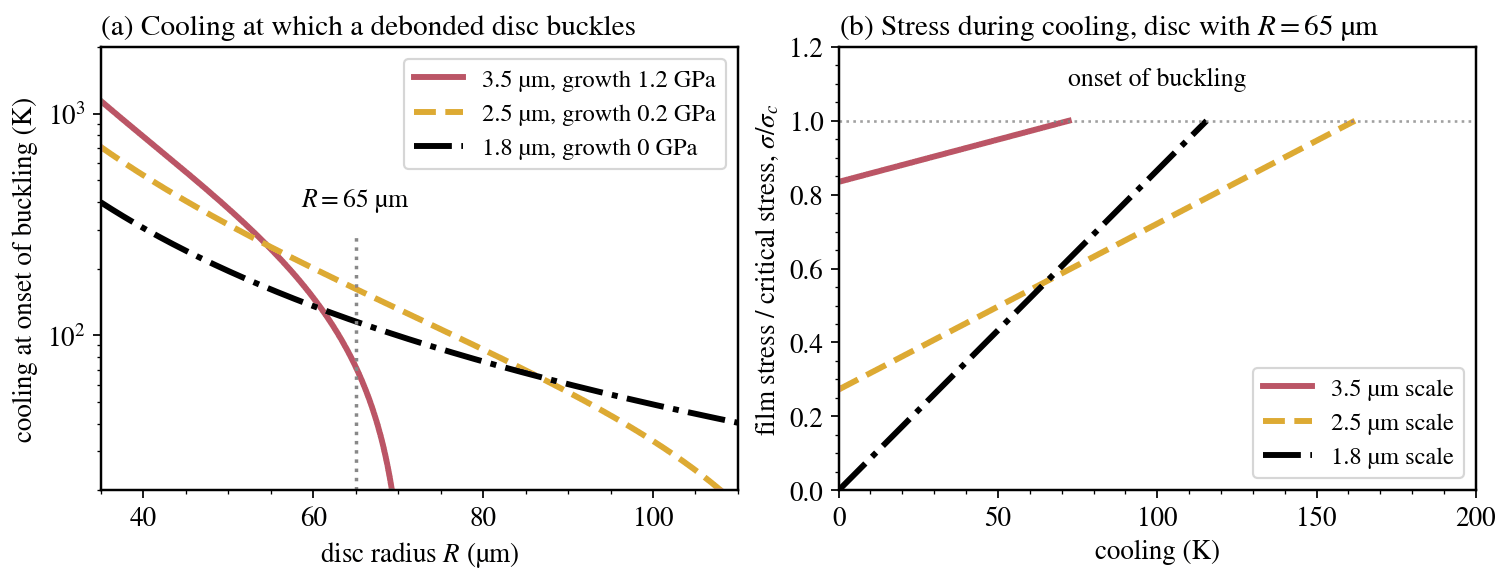

You chose the 3.5 µm scale for your 65 µm disc because its line in (b) is the flattest. The slope is real, but what decides is how far right each line gets before it meets the dotted level at 1. By that test the solid line comes last and the dashed one, the 2.5 µm scale, wins.

The flat slope comes from thickness. For a debonded disc of radius $R$ under a film of thickness $h$, the critical stress $\sigma_c$ scales as $(h/R)^2$. Each kelvin adds the same stress $\sigma$ to all three films, so the solid line should climb at $(1.8/3.5)^2\approx0.264$ times the rate of the black one. But growth stress has already taken the solid line to about 0.835 before cooling starts. With only 0.165 left to climb, it lasts $0.165/0.264\approx0.63$ times as long as the black line, which has the whole height to climb. You can check that ratio on the cooling axis.

That settles 65 µm only. In (a), higher is better, because the disc tolerates more cooling before it buckles, and each scale leads somewhere:

- **3.5 µm, growth 1.2 GPa:** best for small discs, up to about 55 µm. Growth stress uses up a quarter of $\sigma_c$ at 35 µm and more than half near 55 µm, but $\sigma_c$ is so high that what remains for cooling is still the most of the three.
- **2.5 µm, growth 0.2 GPa:** best from there to the crossing of the dashed and black curves. Read that radius off the plot, as it's the one you need for choosing between these two.
- **1.8 µm, no growth stress:** best beyond that crossing. It has the lowest $\sigma_c$ of the three, but all of it is available for cooling.

Panel (b) even tells you why the solid curve in (a) plunges. Growth stress is fixed while $\sigma_c$ falls as $1/R^2$, so the starting value of 0.835 reaches 1 at

$$R\approx\frac{65\ \text{µm}}{\sqrt{0.835}}\approx71\ \text{µm}.$$

From there on, the disc buckles with no cooling at all. The same sum for the dashed line, starting near 0.27, gives about 125 µm, beyond the right edge of the plot. The black curve has no such end point.

So this isn't a contest of thickness alone. Give all three films the same growth stress and the thickest would tolerate the most cooling at every radius where it starts out flat. The crossings exist because the thicker films here also carry more growth stress.

The curves come from an elastic plate model with rough alumina values and a rigidly clamped rim. A real rim gives a little, which lowers $\sigma_c$, so treat the crossing radii as approximate.

To choose a scale, start from the largest debonded disc you expect, not the average one. Every curve in (a) falls with $R$, so on any given scale the largest disc buckles first.